\section*{Feynman--Hibbs effective barrier and the Wigner correction}

\subsection*{1. Premises and conventions}

A particle of mass $m$ moves along one coordinate $x$ with Hamiltonian $H=p^2/2m+V(x)$, at inverse temperature $\beta=1/k_BT$. Primes denote derivatives with respect to position.

\textbf{(P1) Potential.} $V$ is smooth, its derivatives are bounded by polynomials, and it grows at least linearly as $|x|\to\infty$. It has a maximum at $x_b$. The reactant region $x<x_b$ contains a single stationary point, a minimum at $x_0$. The curvatures define two positive angular frequencies:
\begin{equation}
V''(x_0)=m\omega_0^2,\qquad V''(x_b)=-m\omega_b^2 .
\end{equation}
Write $\Delta V=V(x_b)-V(x_0)$, $u_0=\beta\hbar\omega_0$ and $u_b=\beta\hbar\omega_b$.

\textbf{(P2) Statistics.} The partition function is Feynman's integral over closed paths. With imaginary time $\beta\hbar s$, $0\le s\le1$, and $x(1)=x(0)$,
\begin{equation}\label{eq:Z}
Z=\oint\mathcal{D}x\,\exp\left\{-\int_0^1 ds\left[\frac{m}{2\beta\hbar^2}\left(\frac{dx}{ds}\right)^2+\beta V(x(s))\right]\right\}.
\end{equation}
An overbar denotes the average along one path, $\overline{f}=\int_0^1 f\,ds$. The centroid of the path is $x_c=\overline{x}$.

\textbf{(P3) Rate.} In classical transition-state theory (TST) on a potential $U$, the reactants are in equilibrium and each forward crossing of $x_b$ counts as a reaction. The rate constant is the forward flux divided by the reactant population. The momentum integrals give
\begin{equation}
\frac{\int_0^\infty (p/m)\,e^{-\beta p^2/2m}\,dp}{\int_{-\infty}^{\infty}e^{-\beta p^2/2m}\,dp}=\frac{1/\beta}{\sqrt{2\pi m/\beta}}=\frac{1}{\sqrt{2\pi\beta m}},
\end{equation}
so that
\begin{equation}\label{eq:tst}
k[U]=\frac{1}{\sqrt{2\pi\beta m}}\;\frac{e^{-\beta U(x_b)}}{\int_{-\infty}^{x_b}e^{-\beta U(x)}\,dx}.
\end{equation}
The classical rate is $k_{\rm cl}=k[V]$. The quantum rate is taken to be $k[W]$, where $W$ is the centroid potential defined in Section 2. This is the postulate of centroid TST.

\textbf{(P4) Expansions.} Series in $\hbar$ are asymptotic series at fixed $\beta$, $m$ and $V$.

\subsection*{2. Free-particle fluctuations about the centroid}

A closed path is periodic in $s$, and the constant term of its Fourier series is the centroid:
\begin{equation}\label{eq:modes}
x(s)=x_c+y(s),\qquad y(s)=\sum_{n=1}^\infty\left(a_n\cos2\pi ns+b_n\sin2\pi ns\right).
\end{equation}
Hence $\overline{y}=0$ for each path. By orthogonality of the sines and cosines the kinetic term of \eqref{eq:Z} is diagonal and free of $x_c$:
\begin{equation}
\frac{m}{2\beta\hbar^2}\int_0^1\left(\frac{dy}{ds}\right)^2ds=\frac{\pi^2m}{\beta\hbar^2}\sum_{n=1}^\infty n^2\left(a_n^2+b_n^2\right).
\end{equation}
Let $\langle\cdots\rangle_0$ be the normalised average over the $a_n$ and $b_n$ with the kinetic weight alone. A weight $e^{-\lambda a^2}$ has variance $1/(2\lambda)$. The coefficients are therefore independent Gaussian variables with zero mean and variance
\begin{equation}\label{eq:cn}
c_n=\langle a_n^2\rangle_0=\langle b_n^2\rangle_0=\frac{\beta\hbar^2}{2\pi^2mn^2}.
\end{equation}
As a linear combination of them, $y(s)$ is Gaussian too. The addition theorem for the cosine gives its covariance:
\begin{equation}\label{eq:cov}
C(s-s')=\langle y(s)\,y(s')\rangle_0=\sum_{n=1}^\infty c_n\cos2\pi n(s-s').
\end{equation}
Set $s=s'$ and use $\sum n^{-2}=\pi^2/6$. The variance is the same at each point of the path:
\begin{equation}\label{eq:sigma}
\sigma^2=C(0)=\frac{\beta\hbar^2}{12m}.
\end{equation}
Thus $y$ is of order $\hbar$, and an expansion in $y$ is an expansion in $\hbar$.

Now integrate \eqref{eq:Z} over the $a_n$ and $b_n$ at fixed $x_c$. The kinetic weight integrates to a constant independent of $V$. Setting $V=0$ identifies this constant as the free-particle partition function per unit length, $(m/2\pi\beta\hbar^2)^{1/2}$. So
\begin{equation}\label{eq:W}
Z=\sqrt{\frac{m}{2\pi\beta\hbar^2}}\int e^{-\beta W(x_c)}\,dx_c,\qquad e^{-\beta W(x_c)}=\left\langle e^{-\beta\overline{V}}\right\rangle_0,
\end{equation}
where $\overline{V}=\int_0^1V(x_c+y(s))\,ds$. Equation \eqref{eq:W} defines $W$, and it has the form of a classical partition function in the potential $W$.

\subsection*{3. The Feynman--Hibbs potential}

Take the logarithm of the average in \eqref{eq:W} and expand in cumulants:
\begin{equation}\label{eq:cum}
W=\langle\overline{V}\rangle_0-\frac{\beta}{2}\left(\langle\overline{V}^{\,2}\rangle_0-\langle\overline{V}\rangle_0^2\right)+\cdots .
\end{equation}
The first cumulant is the Feynman--Hibbs potential. Since $y(s)$ has the same distribution for each $s$, the integral over $s$ drops out and leaves a Gaussian smearing of $V$:
\begin{equation}\label{eq:FH}
V_{\rm FH}(x_c)=\langle\overline{V}\rangle_0=\int_{-\infty}^\infty\frac{dy}{\sqrt{2\pi\sigma^2}}\,e^{-y^2/2\sigma^2}\,V(x_c+y).
\end{equation}
Expand $V$ in $y$. Odd moments vanish, $\langle y^2\rangle_0=\sigma^2$ and $\langle y^4\rangle_0=3\sigma^4$, which gives
\begin{equation}\label{eq:FHseries}
V_{\rm FH}=V+\frac{\sigma^2}{2}V''+\frac{\sigma^4}{8}V''''+O(\hbar^6).
\end{equation}
With \eqref{eq:sigma},
\begin{equation}\label{eq:FH2}
\boxed{V_{\rm FH}(x)=V(x)+\frac{\beta\hbar^2}{24m}V''(x)+O(\hbar^4).}
\end{equation}

It remains to find the order of the higher cumulants. Expand $V$ along one path. The term linear in $y$ vanishes because $\overline{y}=0$:
\begin{equation}\label{eq:Vbar}
\overline{V}=V(x_c)+\tfrac12V''(x_c)\,\overline{y^2}+\tfrac16V'''(x_c)\,\overline{y^3}+\cdots .
\end{equation}
The fluctuating part of $\overline{V}$ is thus of order $\hbar^2$, and its $j$th cumulant is $O(\hbar^{2j})$ for $j\ge2$.

For the second cumulant, Wick's theorem for Gaussian variables gives $\langle y(s)^2y(s')^2\rangle_0-\sigma^4=2\left[C(s-s')\right]^2$. Integrate over $s$ and $s'$, using Parseval's theorem on \eqref{eq:cov}, $c_n=6\sigma^2/\pi^2n^2$ and $\sum n^{-4}=\pi^4/90$:
\begin{equation}
\left\langle\big(\overline{y^2}\big)^2\right\rangle_0-\sigma^4=2\int_0^1C(s)^2\,ds=\sum_{n=1}^\infty c_n^2=\frac25\sigma^4 .
\end{equation}
The cross term of $\overline{y^2}$ with $\overline{y^3}$ is odd in $y$ and averages to zero. By \eqref{eq:Vbar} the variance of $\overline{V}$ is then $\sigma^4(V'')^2/10+O(\hbar^6)$, and \eqref{eq:cum} becomes
\begin{equation}\label{eq:WFH}
W=V_{\rm FH}-\frac{\beta\sigma^4}{20}(V'')^2+O(\hbar^6).
\end{equation}
So $W$ and $V_{\rm FH}$ agree through order $\hbar^2$. By \eqref{eq:tst}, $k[W]$ and $k[V_{\rm FH}]$ agree to the same order.

\subsection*{4. The effective barrier}

Put $\epsilon=\beta\hbar^2/24m$, so that $V_{\rm FH}=V+\epsilon V''+O(\epsilon^2)$. Let $x_*$ be $x_0$ or $x_b$. The corresponding stationary point of $V_{\rm FH}$ lies at $x_*+d$. Since $V'(x_*)=0$, the condition $V_{\rm FH}'(x_*+d)=0$ reads, to first order,
\begin{equation}
V''(x_*)\,d+\epsilon V'''(x_*)=0,\qquad d=-\epsilon\,\frac{V'''(x_*)}{V''(x_*)}.
\end{equation}
The shift enters the stationary value through $\tfrac12V''d^2$ and $\epsilon V'''d$, both of order $\epsilon^2$. Hence
\begin{equation}
V_{\rm FH}(x_*+d)=V(x_*)+\epsilon V''(x_*)+O(\hbar^4).
\end{equation}
In particular $V_{\rm FH}(x_b)$, which enters \eqref{eq:tst}, equals the top of the smeared barrier through order $\hbar^2$.

Insert the two curvatures. The top is lowered by $\beta\hbar^2\omega_b^2/24$ and the bottom of the well is raised by $\beta\hbar^2\omega_0^2/24$. The effective barrier height is
\begin{equation}\label{eq:barrier}
\Delta V_{\rm FH}=\Delta V-\frac{\beta\hbar^2}{24}\left(\omega_b^2+\omega_0^2\right)+O(\hbar^4).
\end{equation}

\subsection*{5. The rate}

Put $U=V_{\rm FH}$ in \eqref{eq:tst} and expand $e^{-\beta\epsilon V''}=1-\beta\epsilon V''+O(\hbar^4)$. The numerator is
\begin{equation}\label{eq:num}
e^{-\beta V_{\rm FH}(x_b)}=e^{-\beta V(x_b)}\left[1+\frac{(\beta\hbar\omega_b)^2}{24}+O(\hbar^4)\right].
\end{equation}
For the denominator define the classical reactant average and a mean-square frequency:
\begin{equation}\label{eq:Omega}
\langle f\rangle_R=\frac1Q\int_{-\infty}^{x_b}f\,e^{-\beta V}dx,\qquad Q=\int_{-\infty}^{x_b}e^{-\beta V}dx,\qquad \Omega^2=\frac{\langle V''\rangle_R}{m}.
\end{equation}
Then
\begin{equation}\label{eq:den}
\int_{-\infty}^{x_b}e^{-\beta V_{\rm FH}}dx=Q\left[1-\frac{(\beta\hbar\Omega)^2}{24}+O(\hbar^4)\right].
\end{equation}
Divide \eqref{eq:num} by \eqref{eq:den}:
\begin{equation}\label{eq:general}
\kappa_{\rm FH}\equiv\frac{k[V_{\rm FH}]}{k_{\rm cl}}=1+\eta+O(\hbar^4),\qquad \eta=\frac{(\beta\hbar)^2}{24}\left(\omega_b^2+\Omega^2\right).
\end{equation}
Integration by parts gives $\langle V''\rangle_R=\beta\langle V'^2\rangle_R$, because $V'e^{-\beta V}$ vanishes at $x_b$ and at $-\infty$. So $\Omega^2>0$, and the $\hbar^2$ term raises the rate.

\textbf{Harmonic well.} Evaluate $\Omega^2$ by Laplace's method for a deep well, $\beta\Delta V\gg1$. Let $\xi=x-x_0$, and let $V_j$ be the $j$th derivative of $V$ at $x_0$. The weight is proportional to $e^{-\beta V_2\xi^2/2}(1-\beta V_3\xi^3/6+\cdots)$. Its Gaussian moments give $\langle\xi^2\rangle_R=1/\beta V_2$ and $\langle\xi\rangle_R=-V_3/2\beta V_2^2$, up to $O(\beta^{-2})$. Averaging $V''=V_2+V_3\xi+\tfrac12V_4\xi^2+\cdots$ yields
\begin{equation}\label{eq:laplace}
\Omega^2=\omega_0^2+\frac{1}{2\beta m}\left(\frac{V_4}{V_2}-\frac{V_3^2}{V_2^2}\right)+O(\beta^{-2}).
\end{equation}

\textbf{(P5) Well shape.} The well is deep, and harmonic over its thermally populated range, so that the leading term of Laplace's method is kept.

Under (P5), $\Omega=\omega_0$ and $Q=e^{-\beta V(x_0)}(2\pi/\beta m\omega_0^2)^{1/2}$. Equations \eqref{eq:tst} and \eqref{eq:general} become
\begin{equation}\label{eq:result}
\boxed{k[V_{\rm FH}]=\frac{\omega_0}{2\pi}\,e^{-\beta\Delta V}\left[1+\frac{(\beta\hbar)^2}{24}\left(\omega_b^2+\omega_0^2\right)+O(\hbar^4)\right].}
\end{equation}
The factor before the bracket is $k_{\rm cl}$. The bracket is the expansion of $e^{-\beta(\Delta V_{\rm FH}-\Delta V)}$, with the effective barrier \eqref{eq:barrier}.

\textbf{Free reactants.} Replace the well by a flat stretch of length $L$, the entrance channel of a collision. Then $Q$ grows like $L$ while $\int V''e^{-\beta V}dx$ stays finite, so $\Omega^2\to0$ as $L\to\infty$. What remains of \eqref{eq:general} is the Wigner correction,
\begin{equation}\label{eq:wigner}
\kappa_{\rm W}=1+\frac{u_b^2}{24}.
\end{equation}

\subsection*{6. Meaning of the two terms}

Replace $V$ by its parabola about $x_b$ in the numerator of $k[W]$. In the denominator replace it by its parabola about $x_0$, and extend the integral over the whole line. For a parabola, \eqref{eq:modes} and \eqref{eq:Vbar} give $\overline{V}=V(x_c)+\tfrac14V''\sum_n(a_n^2+b_n^2)$. Each pair $a_n,b_n$ contributes two Gaussian integrals, together $(1+\beta V''c_n/2)^{-1}$, to the average in \eqref{eq:W}. With \eqref{eq:cn},
\begin{equation}
e^{-\beta(W-V)}=\prod_{n=1}^\infty\left(1+\frac{\beta^2\hbar^2V''}{4\pi^2n^2m}\right)^{-1}.
\end{equation}
At the barrier the integrals converge if the factor with $n=1$ is positive. This requires $u_b<2\pi$, that is $T>T_c=\hbar\omega_b/2\pi k_B$. Euler's products for $\sinh$ and $\sin$ then give
\begin{equation}\label{eq:quad}
\kappa_{\rm quad}\equiv\frac{k[W]}{k_{\rm cl}}=\frac{\sinh(u_0/2)}{u_0/2}\cdot\frac{u_b/2}{\sin(u_b/2)}.
\end{equation}

The first factor is the classical oscillator partition function, $1/u_0$, divided by the quantum one, $1/[2\sinh(u_0/2)]$. Its expansion is $1+u_0^2/24+\cdots$. The $\omega_0$ term of \eqref{eq:result} therefore comes from quantising the reactant vibration.

For the second factor use Kemble's transmission probability of a parabolic barrier, $P(E)=[1+e^{-2\pi E/\hbar\omega_b}]^{-1}$, with $E$ measured from the top. The classical probability is a unit step at $E=0$, whose Boltzmann integral is $1/\beta$. Substitute $t=e^{2\pi E/\hbar\omega_b}$ and $\gamma=u_b/2\pi$. For $0<\gamma<1$, Euler's beta integral gives the ratio of quantum to classical flux:
\begin{equation}\label{eq:kemble}
\beta\int_{-\infty}^\infty e^{-\beta E}P(E)\,dE=\gamma\int_0^\infty\frac{t^{-\gamma}}{1+t}\,dt=\frac{\pi\gamma}{\sin\pi\gamma}=\frac{u_b/2}{\sin(u_b/2)}.
\end{equation}
This is the second factor, and its expansion begins with \eqref{eq:wigner}. The $\omega_b$ term is therefore the net effect of tunnelling below the top and reflection above it.

The logarithm of \eqref{eq:quad} is
\begin{equation}
\ln\kappa_{\rm quad}=\frac{u_b^2+u_0^2}{24}+\frac15\left[\left(\frac{u_b^2}{24}\right)^2-\left(\frac{u_0^2}{24}\right)^2\right]+O(\hbar^6).
\end{equation}
The first term is the Feynman--Hibbs result for the two parabolas. The second agrees with \eqref{eq:WFH}, since $\beta^2\sigma^4(V'')^2/20=\tfrac15(u^2/24)^2$ for $u=u_0$ or $u_b$.

\textbf{Range of validity.} Equation \eqref{eq:general} rests on (P1)--(P4), and \eqref{eq:result} on (P5) as well. For the parabolas, replacing $W$ by $V_{\rm FH}$ drops from the logarithm of each factor a leading term $u^2/120$ times the one kept. Linearising the exponential drops a further $\eta^2/2$ at leading order.

\subsection*{7. Illustration: a hydrogen hop in a model gate oxide}

A hydrogen atom of mass 1.008 amu hops between two equivalent sites of a rigid model oxide at $T=1000$ K. Assume one coordinate and the potential
\begin{equation}
V(x)=\Delta V\left(1-\frac{x^2}{a^2}\right)^2,\qquad x_0=-a,\quad x_b=0,
\end{equation}
with an assumed height $\Delta V=1$ eV and an assumed barrier wavenumber $\omega_b/2\pi c=1500$ cm$^{-1}$, where $c$ is the speed of light. The results below belong to this model.

The curvatures are $m\omega_b^2=4\Delta V/a^2$ and $m\omega_0^2=8\Delta V/a^2$. Hence $a=0.693$~\AA\ and $\omega_0/2\pi c=2121$ cm$^{-1}$. The reduced parameters are $u_b=2.16$, $u_0=3.05$ and $\beta\Delta V=11.6$. The temperature lies above $T_c=343$ K, so \eqref{eq:quad} applies.

By \eqref{eq:sigma} the smearing width is $\sigma=0.0633$~\AA. For a quartic the series \eqref{eq:FHseries} terminates. With $r=\sigma^2/a^2=0.00836$,
\begin{equation}\label{eq:quartic}
V_{\rm FH}(x)=\Delta V\left[\left(\frac{x^2}{a^2}-1+3r\right)^2+4r-6r^2\right].
\end{equation}
Since $r<1/3$, the double well survives, with barrier height $\Delta V(1-3r)^2$. The barrier is lowered by 49.5 meV, against 50.2 meV from the first-order formula \eqref{eq:barrier}.

Quadrature of \eqref{eq:Omega} gives $\Omega^2/\omega_0^2=0.965$. The two terms of \eqref{eq:laplace} give $1-3/(8\beta\Delta V)=0.968$. The rate factors are:

\begin{center}
\begin{tabular}{lc}
\hline
Treatment & Factor \\
\hline
Barrier alone, Wigner correction \eqref{eq:wigner} & 1.194 \\
Barrier alone, parabolic transmission \eqref{eq:kemble} & 1.224 \\
Barrier and harmonic well, bracket of \eqref{eq:result} & 1.582 \\
Barrier and quartic well, $1+\eta$ of \eqref{eq:general} & 1.569 \\
Classical TST on \eqref{eq:quartic} by quadrature, $\kappa_{\rm FH}$ & 1.753 \\
Two parabolas, $\kappa_{\rm quad}$ of \eqref{eq:quad} & 1.758 \\
\hline
\end{tabular}
\end{center}

Here $\eta=0.569$, and $1+\eta$ falls 10\% short of $\kappa_{\rm FH}$. The unexpanded exponential $e^\eta=1.766$ lies closer to $\kappa_{\rm FH}$. Evaluated with \eqref{eq:tst}, the smearing raises the hop rate of the model from $k_{\rm cl}=5.70 \times 10^{8}$ s$^{-1}$ to $k[V_{\rm FH}]=9.99 \times 10^{8}$ s$^{-1}$.

How far can the model be cooled before these treatments part company? The plot shows four of the rate factors against temperature, with $\Delta V=1$ eV, the barrier wavenumber of 1500 cm$^{-1}$ and the hydrogen mass held fixed. On cooling, $1+\eta$ falls ever further below $\kappa_{\rm FH}$ and the Wigner factor, which omits the well, lies lower still, whereas $\kappa_{\rm FH}$ follows $\kappa_{\rm quad}$ closely until the latter turns up towards its divergence at $T_c=343$ K.

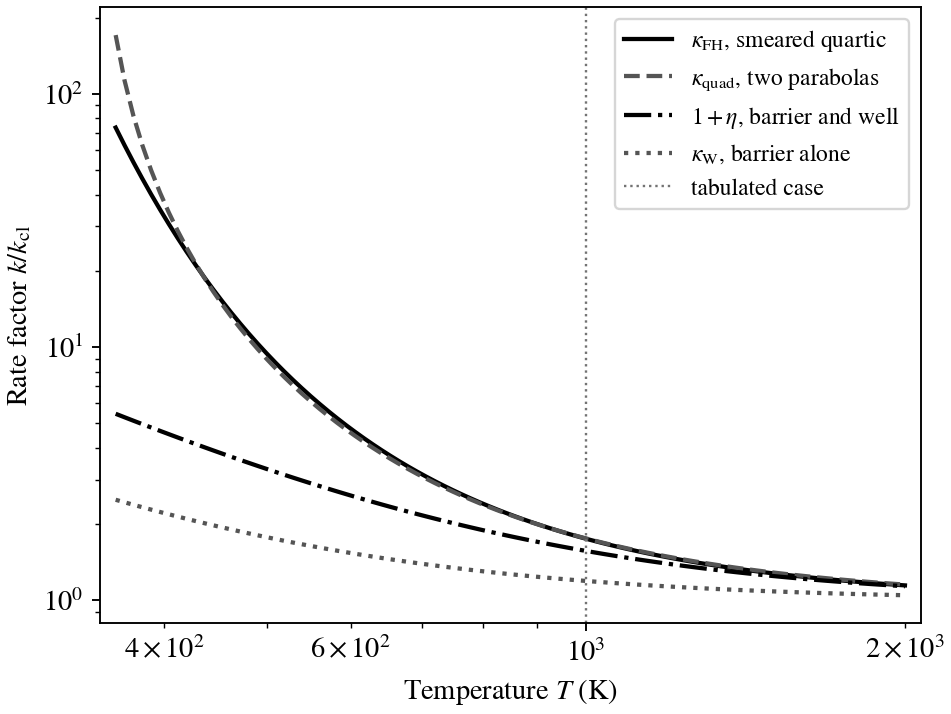

